# Reading spin-orbit strength from a strained film, with the Paschen–Back effect as guide

In an atomic p level, a weak magnetic field splits the states of fixed total angular momentum $j$. A strong one separates orbital motion from spin, and the crossover reveals the spin-orbit energy. Compressive strain does something similar to the valence states of a cubic semiconductor. The three model (001) films below share their elastic constants and deformation potential, but differ in the spin-orbit splitting $\Delta$ between the unstrained $j=3/2$ and $j=1/2$ levels. Can each $\Delta$ be recovered from the curves?

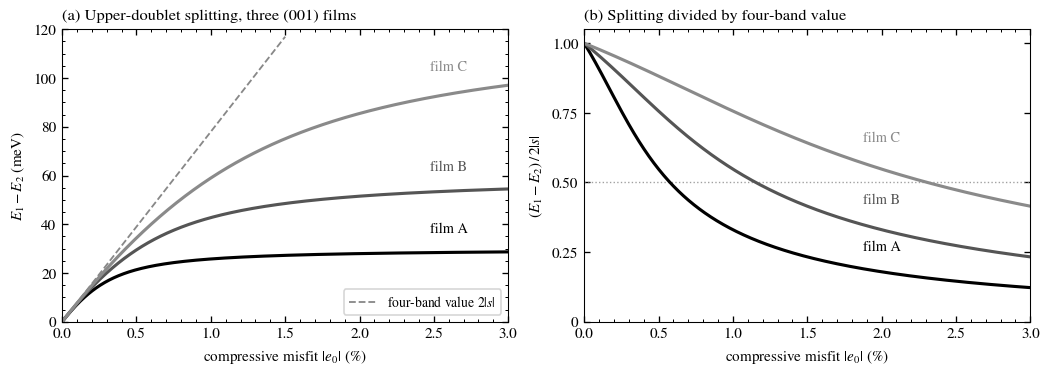

**What carries over.** Near zero misfit, all films follow the dashed line in (a). This is the four-band limit, which keeps only $j=3/2$. The common slope measures the strain energy $|s|$ and says nothing about $\Delta$. The bend does. With $\lambda=\Delta/3$, the six-band model gives

$$E_1-E_2=\tfrac32\left[\lambda+|s|-\sqrt{\lambda^2-\tfrac23\lambda|s|+s^2}\right].$$

Where this has fallen to half the four-band value, $E_1-E_2=|s|$, and the equation reduces to $2|s|=\Delta$.

So find where a film crosses the dotted line in (b), take that misfit to the dashed line in (a), and read $\Delta$ as its height. Films A and B can be read directly. Film C crosses near 2.3%, beyond the end of the dashed line, whose slope is about 78 meV per percent. Extending it gives $\Delta\approx2.3\times78\approx180$ meV.

**What changes.** In the atom, the two highest levels keep separating as the field grows. Here, compression leaves the two in-plane orbitals degenerate, and only spin-orbit coupling splits them, so $E_1-E_2$ levels off at $2\Delta/3$.

That ceiling also contains $\Delta$, but it is approached slowly. Treating film C's 97 meV at 3% as the ceiling would give only about 146 meV. For these strain-only curves, the half-value crossing needs no plateau: film C reaches it while its splitting in (a) is still climbing.